**Problem.** A conditioner disc presses blunt, blocky diamonds into a polishing pad with total load $F$ = 40 N and slides at $v$ = 1 m/s. Model each diamond as a rigid vertical cone of half-angle $\theta$ = 70°, measured from its axis. Assume a model pad of hardness $H$ = 50 MPa and area $S$ = 0.4 m², and assume that a fraction $\eta$ = 0.01 of the groove volume leaves as debris. Find the cut volume rate, mean thinning rate and penetration depths for:

- (a) 1000 level tips;
- (b) 4000 level tips;
- (c) 1000 tips, half of them protruding an assumed $\delta$ = 5 µm farther.

**Student:** Case (b) makes four times as many grooves, so it must cut faster. And how can a blunt diamond be a sharp cone?

**Lecturer:** Blunt here means wide-angled; the model's tip is still a point. Our premises are these. The pad is rigid-plastic, and the cones carry the whole load. Each meets a flat surface, clear of other grooves, and feels a frictionless pressure $H$ on its front half alone. All share the same $\theta$, $H$, $v$ and $\eta$, independent of depth.

Cone $i$, at depth $d_i$, has contact radius $a_i=d_i\tan\theta$. Its contact projects onto a half-disc, so it carries

$$F_i=\frac{\pi}{2}Ha_i^2=\frac{\pi}{2}Hd_i^2\tan^2\theta .$$

**Student:** But the pressure acts on a slanted face. You've dropped an angle.

**Lecturer:** It cancels. The face's area is its projected area divided by $\sin\theta$, and the vertical component of the pressure is $H\sin\theta$.

The groove's cross-section is a triangle of base $2a_i$ and height $d_i$:

$$A_i=d_i^2\tan\theta=\frac{2F_i}{\pi H\tan\theta}.$$

**Student:** I can't add those without knowing each load.

**Lecturer:** You can, because $A_i$ is proportional to $F_i$ with the same coefficient for every cone. Since $\sum_i F_i=F$, the total groove area and the cut volume rate are

$$A=\frac{2F}{\pi H\tan\theta},\qquad Q=\eta vA=\frac{2\eta vF}{\pi H\tan\theta}.$$

Neither the number of cones nor the sharing of the load appears. With 1 MPa = 1 N/mm², all three cases of our model give

$$A=\frac{2\times 40\ \mathrm{N}}{\pi\times 50\ \mathrm{N/mm^2}\times 2.747}=0.185\ \mathrm{mm^2},$$

$$Q=0.01\times 1000\ \mathrm{mm/s}\times 0.185\ \mathrm{mm^2}=1.85\ \mathrm{mm^3/s}.$$

Averaged over the pad, the thinning rate is $Q/S$ = 4.63 nm/s.

**Student:** Then what did my extra diamonds do?

**Lecturer:** They made the grooves shallower. For $N$ level tips, $F_i=F/N$, so

$$d=\frac{1}{\tan\theta}\sqrt{\frac{2F}{\pi HN}}.$$

This gives $d_a$ = 8.21 µm and $d_b$ = 4.11 µm. Four times as many grooves each have half the depth and half the width.

**Student:** In (c), though, the protruding tips dig deeper. Surely they remove more.

**Lecturer:** They do, and the others remove less. Write the depths as $m\pm\delta/2$. Equating the total load to that in (a) gives

$$\tfrac12\left[(m+\delta/2)^2+(m-\delta/2)^2\right]=d_a^2,\qquad m=\sqrt{d_a^2-\delta^2/4}.$$

The depths are 10.3 µm and 5.32 µm, so both groups touch. The protruding half carries 79.0 % of the load and ploughs 0.146 mm², while the rest ploughs 0.039 mm². The sum is again 0.185 mm², and the cut rate stays at 1.85 mm³/s.

The plot below shows the groove area ploughed by each half of the 1000 tips, and their sum, as $\delta$ grows at fixed $F$ = 40 N, $H$ = 50 MPa and $\theta$ = 70°. The halves share the area equally at $\delta=0$, and the protruding half takes it all at $\delta=\sqrt{2}\,d_a$ = 11.6 µm, where the others lose contact. Whatever one half gains the other loses, so the total area, and with it the cut rate, never changes.

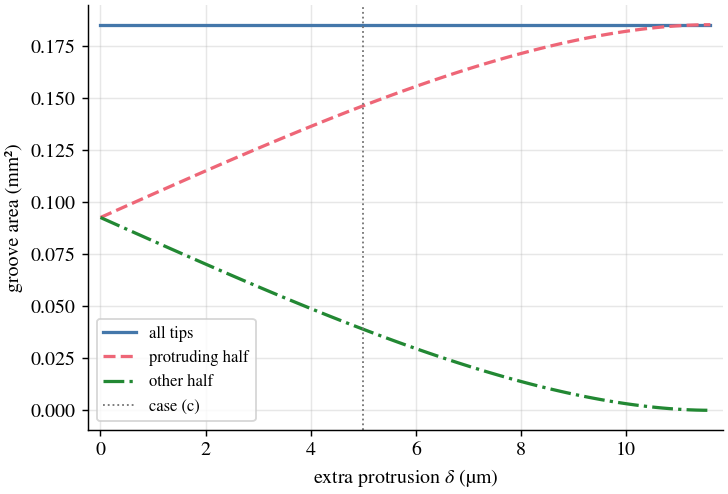

